SOLUTION KEY: PRESSURE SAVING IN A MANIFOLD MICROCHANNEL COOLER

Problem. M parallel channels of width w, height H and length L are cut in silicon. A manifold plate above them has N inlet slots that alternate with outlet slots. Compare its pressure drop with that of end-to-end flow at the same total flow Q, and find the limits of the saving. Marks stand in brackets.

Premises. The liquid is incompressible and Newtonian, with density ρ and viscosity μ. The flow is steady and laminar in both layouts. Inlets sit at x = L/(2N), 3L/(2N), …, and outlets at x = 0, L/N, …, L. The two end outlets each have half the hydraulic conductance of an inner one. Liquid enters and leaves a channel at the slot centres. The plenums above the slots have uniform pressure.

(a) The ideal saving [4]

Each inlet feeds two paths, so a channel holds 2N paths of length ℓ = L/(2N). By symmetry they share the flow equally. With U = Q/(MwH) the mean speed in end-to-end flow, the speed in a path is u = U/(2N).

In fully developed laminar flow the pressure gradient is proportional to speed. The drop is therefore proportional to uℓ:

  Δp_N / Δp₀ = uℓ/(UL) = 1/(4N²).

The saving is S = Δp₀/Δp_N = 4N². One factor 2N comes from the shorter path, the other from the lower speed. A single inlet (N = 1) gives S = 4.

(b) Dimensional analysis of the channel [5]

Fully developed flow has no acceleration, so ρ drops out. The gradient G depends on μ, u, w and H, which leaves

  G w²/(μu) = C(r), r = w/H, and Δp₀ = CμUL/w².

To find C, solve ∇²v = −G/μ with v = 0 on the walls, for 0 < x < w and |y| < H/2 (here x and y are cross-section coordinates):

  v = (G/μ) [ x(w−x)/2 − Σ (4w²/(n³π³)) sin(nπx/w) cosh(nπy/w)/cosh(nπH/(2w)) ], n = 1, 3, 5, …

The first term supplies the source. The sum is harmonic and cancels the first term at y = ±H/2. Averaging v over the cross-section gives u = Gw²F/(12μ), hence C = 12/F with

  F(r) = 1 − (192r/π⁵) Σ tanh(nπ/(2r))/n⁵.

Narrow channel, r → 0: every tanh tends to 1 and Σ 1/n⁵ = 31ζ(5)/32. Thus C ≈ 12(1 + cr), with c = 186ζ(5)/π⁵ = 0.630.

Flat channel, r → ∞: exchanging w and H leaves the flow unchanged, so F(r) = F(1/r)/r² and C ≈ 12r²(1 + c/r).

The two regimes meet at the square channel, r = 1. The shape changes Δp₀, but C cancels from the ideal ratio 4N².

(c) Three corrections [5]

Turns, viscous part. Let the two turns of a path add an equivalent length ℓₑ, independent of N. Define λ = ℓₑ/L.

Turns and entrance, inertial part. Let them add Kρu²/2 per path, with K independent of N. Relative to path friction this is

  κ = Kρu w²/(2Cμℓ) = KρU w²/(2CμL) = K Re₀ w/(2CL), Re₀ = ρUw/μ.

Since u/ℓ = U/L, κ does not depend on N.

Slots. Let each slot have depth t, span W and width s = βL/(2N), where β is a fixed open fraction. Treat it as a pair of parallel plates with fully developed flow, and leave out its inertial loss. An inlet and an outlet in series cost 24μtQ/(N s³W) = 192μtQN²/(β³L³W). Dividing by N²Δp₀ gives

  η = 192 t M w³H/(Cβ³L⁴W).

Adding the parts,

  Δp_N/Δp₀ = (1+κ)/(4N²) + λ/(2N) + ηN²,

  S = 4N²/(1 + κ + 2Nλ + 4ηN⁴).

Here Δp₀ is the end-to-end channel friction alone. If end-to-end flow has the same K, its drop also gains the factor 1+κ. With λ = η = 0 the ratio then returns to 4N².

(d) Small and large regimes [6]

All corrections small:
  S ≈ 4N²(1 − κ − 2Nλ − 4ηN⁴).

Large inertial loss, λ = η = 0:
  S ≈ (4N²/κ)(1 − 1/κ). Crossover at κ = 1. Since κ ∝ Q, this is a crossover in flow.

Large viscous turning loss, η = 0:
  S ≈ (2N/λ)[1 − (1+κ)/(2Nλ)]. Crossover at N_λ = (1+κ)/(2λ). The saving now grows as N.

Large slot loss, λ = 0:
  S ≈ (1/(ηN²))[1 − (1+κ)/(4ηN⁴)]. Crossover at N_η = [(1+κ)/(4η)]^(1/4). The saving now falls as 1/N².

Turning and slot losses are equal at N_× = [λ/(2η)]^(1/3). Turning can be the largest of the three terms if N_λ < N < N_×, which requires N_λ < N_×.

Channel length: at fixed Q and fixed other inputs, λ and κ vary as 1/L and η as 1/L⁴. A long channel approaches 4N²; in a short one the slots dominate.

Open fraction: η varies as 1/β³. Slot loss equals all other losses at

  β* = β[4ηN⁴/(1+κ+2Nλ)]^(1/3).

(e) Best number of inlets [4]

Treat N as continuous and set the derivative of Δp_N to zero:

  4ηN⁴ = 1 + κ + λN.

For λ = 0 the optimum is N_η, where S = 1/√[η(1+κ)]. To first order in λ,

  N_opt ≈ N_η[1 + λN_η/(4(1+κ))].

(f) Numbers for ten inlet slots [6]

Given: N = 10, L = 10 mm, W = 10 mm, M = 100, w = 0.05 mm, H = 0.2 mm, t = 0.5 mm, β = 0.5, Q = 1 cm³/s.

Assumed for a model dielectric liquid: μ = 0.001 Pa s and ρ = 1600 kg/m³. Assumed for the turns: K = 2 and ℓₑ = 0.1 mm. The results below belong to this model.

End-to-end flow:
  U = 1 m/s, Re₀ = 80, C = 14.2, Δp₀ = 57.0 kPa.

Ideal manifold:
  S = 400, Δp_N = 142 Pa.

Corrections relative to path friction:
  inertial κ = 0.0281
  viscous turning 2Nλ = 0.200
  slots 4ηN⁴ = 0.0539

Corrected manifold:
  S = 312, Δp_N = 183 Pa. The first-order formula gives S = 287.

Crossovers:
  N_λ = 51.4, N_η = 20.9, N_× = 15.5
  β* = 0.176
  κ = 1 at Q = 35.6 cm³/s, with Δp₀ denoting the laminar law extended to that flow
  the three corrections together equal path friction at L = 5.51 mm

Because N_× < N_λ, turning is not the largest term at any N: the linear regime S ∝ N is absent here.

The full optimum condition gives N_opt = 21.9 and S = 709; the first-order formula gives N_opt = 22.0. Ten inlets lie below the optimum, on the side where friction exceeds the slot loss.

The corrected saving rises to a maximum at N_opt = 21.9 and then falls towards the slot-loss limit 1/(ηN²), while the ideal 4N² keeps rising. The curves show S against N, treated as continuous, with L = 10 mm, β = 0.5, Q = 1 cm³/s and all other inputs held at the values above.

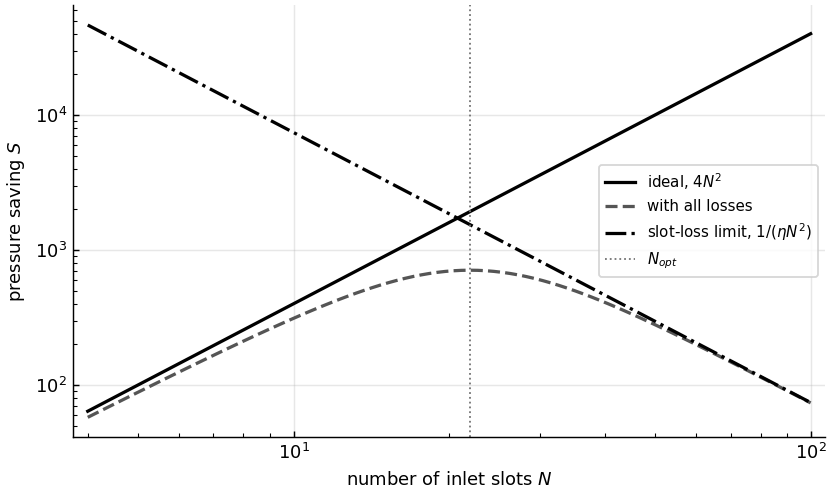

Answer: the ideal saving is 4N² = 400; with the stated turning, inertial and slot losses it is 312.